Dear colleague,

You can decide before any measurement whether a compensated collinear magnet may split its bands by spin without spin–orbit coupling. List the crystal operations that exchange the two spin sublattices, and look at what each does to the electron momentum. Below I derive this test, prove that it misses no forced degeneracy, and apply it to a model of MnTe with hexagonal layers of alternating spin.

## 1. Premises and conventions

**P1. Conserved spin.** The electrons obey a one-electron Hamiltonian without spin–orbit coupling and without an applied magnetic field. All moments lie along one axis. The spin projection on that axis, $s=+1$ (up) or $s=-1$ (down), is then conserved, and each spin has its own Hamiltonian $H_s$ acting on a spatial amplitude $\psi(\mathbf r)$.

**P2. Reality.** $H_s$ commutes with complex conjugation.

**P3. Crystal symmetry.** Let $g$ be an operation $g\mathbf r=R\mathbf r+\mathbf t$, with $R$ a rotation, a reflection or a product of such, and let $(U_g\psi)(\mathbf r)=\psi(g^{-1}\mathbf r)$. The group $\mathcal G$ contains the operations that map the crystal onto itself and either preserve both spin sublattices, $\eta(g)=+1$, or exchange them, $\eta(g)=-1$. They satisfy
$$U_gH_sU_g^{-1}=H_{\eta(g)s}.$$
At least one operation in $\mathcal G$ exchanges the sublattices.

An example is $H_s=-\hbar^2\nabla^2/2m+V(\mathbf r)+sB(\mathbf r)$ with real $V$ and $B$, where $V(g\mathbf r)=V(\mathbf r)$ and $B(g\mathbf r)=\eta(g)B(\mathbf r)$. The Laplacian is unchanged by $U_g$, and the potentials transform as P3 requires. A second example is a hopping model with one scalar amplitude per site and real hopping energies that respect the same operations.

The pure translations with $\eta=+1$ form the magnetic lattice $\Lambda$. Momenta are counted modulo its reciprocal lattice, and $\mathbf k\equiv\mathbf k'$ means that they differ by a reciprocal lattice vector. At each $\mathbf k$ and $s$, the energies $E_n(\mathbf k,s)$ are numbered in ascending order, with repeated levels repeated. "Splitting" means that $E_n(\mathbf k,+)\neq E_n(\mathbf k,-)$ for some $n$.

## 2. Two relations between energies

**Conjugation.** Take a Bloch state with $\psi(\mathbf r+\mathbf a)=e^{i\mathbf k\cdot\mathbf a}\psi(\mathbf r)$ for every $\mathbf a$ in $\Lambda$. Its complex conjugate has the phase $e^{-i\mathbf k\cdot\mathbf a}$, hence momentum $-\mathbf k$. By P2 it is an eigenstate of the same $H_s$ with the same energy. Conjugation can be undone, so it preserves the number of states at each energy:
$$E_n(\mathbf k,s)=E_n(-\mathbf k,s).\tag{1}$$
The spin label stays the same, because $H_+$ and $H_-$ are each real separately.

**Crystal operation.** If $\mathbf a$ is in $\Lambda$, then $g$, applied after the inverse of $g$ and the translation by $\mathbf a$, gives the translation by $R\mathbf a$. The signs $\eta$ multiply, so this translation has $\eta=+1$ and $R\mathbf a$ is in $\Lambda$. The same holds for $R^{-1}\mathbf a$. Therefore
$$(U_g\psi)(\mathbf r+\mathbf a)=\psi(g^{-1}\mathbf r+R^{-1}\mathbf a)=e^{i\mathbf k\cdot R^{-1}\mathbf a}(U_g\psi)(\mathbf r)=e^{i(R\mathbf k)\cdot\mathbf a}(U_g\psi)(\mathbf r).$$
The last step uses the fact that $R$ preserves scalar products. The transformed state has momentum $R\mathbf k$, and by P3 it is an eigenstate of $H_{\eta(g)s}$ with the old energy:
$$E_n(\mathbf k,s)=E_n(R\mathbf k,\eta(g)s).\tag{2}$$
The shift $\mathbf t$ has dropped out. A screw axis therefore acts on the energies like the plain rotation, and a glide plane like the plain mirror.

Relation (2) also gives the compensation. For an exchanging $g$, the map $\mathbf k\to R\mathbf k$ carries the Brillouin zone onto itself and the up-spin energies onto the down-spin energies. Filling both with one Fermi function gives equal numbers of up and down electrons.

## 3. The test

Collect the momentum maps in two sets, allowing for the free sign that (1) supplies:
$$L_+=\{\pm R:\ \eta(g)=+1\},\qquad L_-=\{\pm R:\ \eta(g)=-1\}.$$
Relations (1) and (2) together read
$$E_n(\mathbf k,s)=E_n(Q\mathbf k,s)\ \text{ for } Q\in L_+,\qquad E_n(\mathbf k,s)=E_n(Q\mathbf k,-s)\ \text{ for } Q\in L_-.\tag{3}$$

**Case 1: a translation or an inversion exchanges the sublattices.** For a translation $R=1$, and for an inversion about any centre $R=-1$. Either way $L_-$ contains the identity, and (3) gives
$$E_n(\mathbf k,+)=E_n(\mathbf k,-)\quad\text{at every }\mathbf k.$$

**Case 2: neither exchanges them.** The exchange is then left to other rotations, reflections and their products, with or without a shift. Relation (3) forces
$$E_n(\mathbf k,+)=E_n(\mathbf k,-)\quad\text{wherever } Q\mathbf k\equiv\mathbf k\text{ for some }Q\in L_-.\tag{4}$$
In terms of the operation itself, the condition is $R\mathbf k\equiv\mathbf k$ or $R\mathbf k\equiv-\mathbf k$. The second alternative matters when you look for nodes: a twofold rotation reverses the momentum components perpendicular to its axis, so it protects the plane perpendicular to the axis as well as the axis.

## 4. Splitting is allowed at every other momentum

It remains to show that P1–P3 leave room for splitting wherever (4) is silent. I do this for crystals with one up site $A$ and one down site $B$ per magnetic cell, which covers the model below.

In case 2 the sets $L_+$ and $L_-$ have no common member. A common member would come from a preserving $g_1$ and an exchanging $g_2$ whose matrices agree up to sign. Then $g_1^{-1}g_2$ would be exchanging with matrix $\pm1$, which is case 1. So $L_+$ is a group, and the product of a member of $L_+$ with one of $L_-$ lies in $L_-$, while the product of two members of $L_-$ lies in $L_+$.

Choose a momentum $\mathbf k_0$ with $Q\mathbf k_0\not\equiv\mathbf k_0$ for all $Q$ in $L_-$. Let $f(\mathbf k)\ge0$ be a smooth function with the period of the reciprocal lattice, positive at $\mathbf k_0$ and zero outside small balls around $\mathbf k_0$ and its equivalents. The set $L_-$ is finite, so the balls can be made small enough to contain none of the points $Q\mathbf k_0$ with $Q\in L_-$. Define
$$e_A(\mathbf k)=\sum_{Q\in L_+}f(Q\mathbf k),\qquad e_B(\mathbf k)=\sum_{Q\in L_-}f(Q\mathbf k),$$
$$H_s(\mathbf k)=\begin{pmatrix}e_A(\mathbf k)-sJ&0\\0&e_B(\mathbf k)+sJ\end{pmatrix}.$$

This is a legitimate hopping model:

- Both functions are real, periodic and even in $\mathbf k$, because $-1$ belongs to $L_+$. Their Fourier coefficients are therefore real hopping energies between sites of one sublattice, which satisfies P2.
- A preserving $R$ permutes the terms within each sum. An exchanging $R$ turns one sum into the other, $e_B(R\mathbf k)=e_A(\mathbf k)$, while the exchange term $\mp sJ$ moves to the other site. This satisfies P3.

At $\mathbf k_0$ we have $e_B=0$ and $e_A>0$. With $J>e_A(\mathbf k_0)$, the lowest up level is $e_A(\mathbf k_0)-J$ and the lowest down level is $-J$. They differ, so symmetry does not forbid splitting at $\mathbf k_0$. Condition (4) thus lists all the forced degeneracies. A particular Hamiltonian may have further, accidental ones.

## 5. The layered model of MnTe

The model has a hexagonal lattice with in-plane vectors $\mathbf a_1=a(1,0)$ and $\mathbf a_2=a(-\tfrac12,\tfrac{\sqrt3}{2})$ and period $c$ along $z$. I take the NiAs-type arrangement as the premise for the geometry. With $\boldsymbol\tau=(0,a/\sqrt3)$ in the plane, the sites, modulo lattice vectors, are

- Mn, spin sublattice $A$: $(\mathbf 0,\,0)$,
- Mn, spin sublattice $B$: $(\mathbf 0,\,c/2)$,
- Te: $(\boldsymbol\tau,\,c/4)$ and $(-\boldsymbol\tau,\,-c/4)$.

If you looked at the Mn sites alone, a shift by $c/2$ would exchange the sublattices and case 1 would apply. The Te sites decide otherwise. The in-plane vector $2\boldsymbol\tau$ has $y$ component $2a/\sqrt3$, which is $\tfrac43$ of $\sqrt3a/2$. Lattice vectors have integer multiples of $\sqrt3a/2$, so $2\boldsymbol\tau$ is no lattice vector and $\boldsymbol\tau$ and $-\boldsymbol\tau$ are inequivalent.

**Translation.** To carry $A$ to $B$ it must shift by $c/2$ along $z$, up to lattice vectors. It takes the Te at $(\boldsymbol\tau,c/4)$ to $(\boldsymbol\tau,3c/4)$. The Te at that height sits at $-\boldsymbol\tau$, so this is no symmetry.

**Inversion.** To carry $A$ to $B$ it must act as $\mathbf r\to-\mathbf r+(\mathbf 0,c/2)$, up to lattice vectors. It takes $(\boldsymbol\tau,c/4)$ to $(-\boldsymbol\tau,c/4)$, where there is no Te. This is no symmetry either.

**Mirror.** The reflection $z\to c/2-z$ carries $A$ to $B$ and maps each Te onto itself, modulo $c$. It is an exchanging symmetry with matrix $M_z$.

The model is therefore in case 2. The preserving operations include the inversion about an $A$ site, which swaps the two Te, the mirror $M_x$ that reverses $x$, and the rotation $C_3$ by a third of a turn about $z$. The last one works because $\boldsymbol\tau-C_3\boldsymbol\tau=\mathbf a_1+\mathbf a_2$. These three generate 12 matrices. Multiplying them by $M_z$ gives 12 more, and together they exhaust the 24 matrices that preserve a hexagonal lattice. The first dozen is $L_+$ and the second is $L_-$.

## 6. Where the model must be degenerate

Apply (4) to each kind of member of $L_-$:

- **$M_z$** requires $2k_z$ to be a multiple of $2\pi/c$, which gives the planes $k_z=n\pi/c$ with integer $n$.
- **$M_y$**, the product of $M_x$, $M_z$ and the inversion, requires $(0,2k_y)$ to be an in-plane reciprocal vector. Those along $y$ are multiples of $4\pi/(\sqrt3a)$, so $k_y=2\pi n/(\sqrt3a)$. The $C_3$ images of $M_y$ give the rotated planes.
- **$M_zC_3$, its inverse, and the three twofold rotations about in-plane axes** reverse $k_z$, so their solutions lie in the planes of $M_z$.
- **The twofold rotation about $z$** requires the in-plane momentum to be half a reciprocal vector. Each such point is equivalent to the zone centre or to $(0,2\pi/(\sqrt3a))$ or one of its $C_3$ images, and all of these lie in planes of the $M_y$ family.
- **The sixfold rotations about $z$** require $(1-C_6)\mathbf k$ to be a reciprocal vector. In the plane $1-C_6$ has determinant 1 and maps the reciprocal lattice onto itself, so the in-plane momentum is equivalent to zero, again in a plane of $M_y$.

With the lattice vectors
$$\mathbf d_1=a(0,\sqrt3),\quad \mathbf d_2=a(-\tfrac32,-\tfrac{\sqrt3}2),\quad \mathbf d_3=a(\tfrac32,-\tfrac{\sqrt3}2),$$
the complete list of forced degeneracies is
$$k_zc=n\pi\qquad\text{or}\qquad \mathbf k\cdot\mathbf d_j=2\pi n\ \text{ for some } j.\tag{5}$$
Through the zone centre this gives four nodal planes: one horizontal and three vertical.

There is a consequence for thin devices. Cut a free-standing slab with an even number of Mn layers, keeping the Te layers between them and none outside. Its middle plane is a Te layer, and reflection in it exchanges the sublattices. A slab has in-plane momenta alone, and the reflection leaves these unchanged. By (2) the slab has no spin splitting at any momentum, although the bulk is allowed one.

## 7. A Hamiltonian that splits everywhere else

Give each Mn site one scalar amplitude and the following energies:

- an exchange energy $-sJ$ on $A$ and $+sJ$ on $B$;
- a hopping $u$ between vertical neighbours, a distance $c/2$ apart;
- on $A$, a hopping $t_1$ along $\pm(\mathbf d_j+c\hat{\mathbf z})$ and $t_2$ along $\pm(\mathbf d_j-c\hat{\mathbf z})$;
- on $B$, the same with $t_1$ and $t_2$ interchanged.

The generators of $L_+$ map each of the two sets of displacements onto itself, while $M_z$ turns one set into the other. So $t_1\ne t_2$ is allowed, and the interchange on $B$ is required. With Bloch phases taken at the site positions,
$$H_s(\mathbf k)=\begin{pmatrix}e_A-sJ&w\\w&e_B+sJ\end{pmatrix},\qquad w=2u\cos\frac{k_zc}{2},$$
$$e_A=2\sum_j\left[t_1\cos(\mathbf k\cdot\mathbf d_j+k_zc)+t_2\cos(\mathbf k\cdot\mathbf d_j-k_zc)\right],$$
and $e_B$ follows by interchanging $t_1$ and $t_2$. Define $\delta=(e_A-e_B)/2$. Since $\cos(\alpha+\beta)-\cos(\alpha-\beta)=-2\sin\alpha\sin\beta$,
$$\delta=-2(t_1-t_2)\sin(k_zc)\sum_j\sin(\mathbf k\cdot\mathbf d_j).$$
The three vectors $\mathbf d_j$ add to zero. For three angles with zero sum, $\sum_j\sin\theta_j=-4\prod_j\sin(\theta_j/2)$, so
$$\delta=8(t_1-t_2)\sin(k_zc)\prod_{j}\sin\frac{\mathbf k\cdot\mathbf d_j}{2}.\tag{6}$$

With $e_0=(e_A+e_B)/2$, the two levels of spin $s$ are $e_0\pm\sqrt{(\delta-sJ)^2+w^2}$. The splitting of the lower band, $D=E_1(\mathbf k,+)-E_1(\mathbf k,-)$, is
$$D=\sqrt{(\delta+J)^2+w^2}-\sqrt{(\delta-J)^2+w^2}=\frac{4\delta J}{\sqrt{(\delta+J)^2+w^2}+\sqrt{(\delta-J)^2+w^2}}.\tag{7}$$
The second form follows on multiplying and dividing by the sum of the roots. The upper band splits by $-D$.

For $J\neq0$ the denominator is positive, so $D$ vanishes if and only if $\delta=0$. For $t_1\ne t_2$, (6) vanishes precisely on the set (5). This one model therefore splits at every momentum where symmetry allows it.

Near the zone centre, the lowest-order term of (6) is
$$\delta\simeq-\frac{3\sqrt3}{4}(t_1-t_2)\,a^3c\;k_zk_y(3k_x^2-k_y^2).$$
Its four linear factors are the four nodal planes, and crossing any one of them reverses the sign of the splitting.

## 8. Numerical illustration

All parameters here are assumed, so the results belong to the model and are no prediction for the real compound. Take $a=$ 0.4 nm, $c=$ 0.7 nm, $J=$ 1 eV, $u=$ 100 meV, $t_1=$ 20 meV and $t_2=$ 5 meV.

Choose the momentum $\mathbf k^*=(0,q_y,q_z)$ with
$$q_y=\frac{4\pi}{3\sqrt3\,a},\qquad q_z=\frac{\pi}{2c},$$
that is, $q_y=$ 6.05 nm⁻¹ and $q_z=$ 2.24 nm⁻¹. In the plane it lies two thirds of the way from the zone centre to the face $k_y=2\pi/(\sqrt3a)$, and vertically halfway to the face $k_z=\pi/c$.

The angles are $\mathbf k^*\cdot\mathbf d_1=4\pi/3$ and $\mathbf k^*\cdot\mathbf d_2=\mathbf k^*\cdot\mathbf d_3=-2\pi/3$. Each of the three sines equals $-\sqrt3/2$, and $\sin(q_zc)=1$. Hence
$$\delta=3\sqrt3\,(t_1-t_2),\qquad w=\sqrt2\,u,\qquad e_0=0,$$
where $e_0$ vanishes because it is proportional to $\cos(q_zc)$. The values are $\delta=$ 77.9 meV and $w=$ 141 meV. The lower levels are −0.9328 eV for spin up and −1.087 eV for spin down, so (7) gives $D=$ 154 meV.

The same parameters give these splittings at related momenta:

| Momentum | Relation to $\mathbf k^*$ | $D$ (meV) |
|---|---|---|
| $(0,q_y,q_z)$ | itself | 154 |
| $(0,q_y,-q_z)$ | exchanging mirror $M_z$ | −154 |
| $(0,-q_y,q_z)$ | exchanging mirror $M_y$ | −154 |
| $(0,-q_y,-q_z)$ | conjugation, same spin | 154 |
| $(0,q_y,0)$ | on the nodal plane $k_z=0$ | 0 |
| $(q_y,0,q_z)$ | on the nodal plane $k_y=0$ | 0 |

For a spin-resolved measurement on this model, the signature is the pattern of signs: reversing $k_z$ alone or $k_y$ alone swaps the two spins, reversing both restores them, and the splitting closes on the nodal planes.

The lower spin-up level lies above the spin-down level for $k_y>0$ and below it for $k_y<0$, as the plot shows between the faces $k_y=\pm2\pi/(\sqrt3a)$. Here $k_x=0$ and $k_z=q_z=$ 2.24 nm⁻¹ are held fixed, with the lattice constants and energies assumed above. The two curves are mirror images of each other, and they meet on the nodal plane $k_y=0$ and again at the two faces.

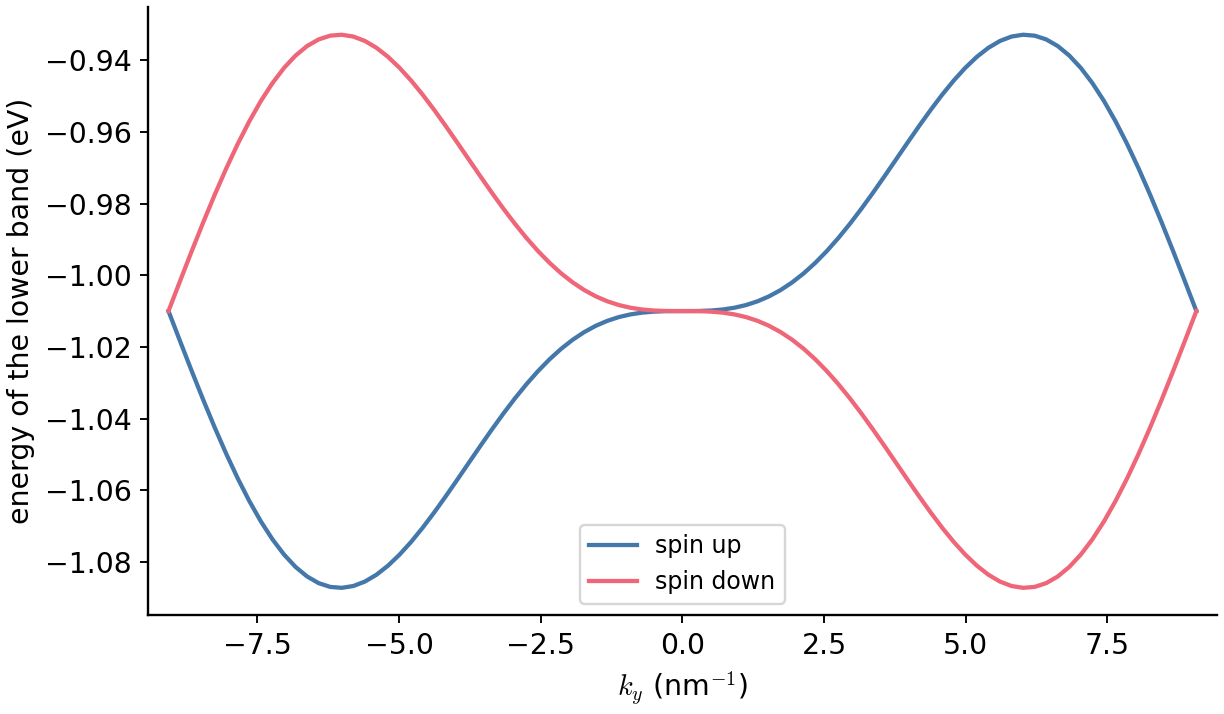

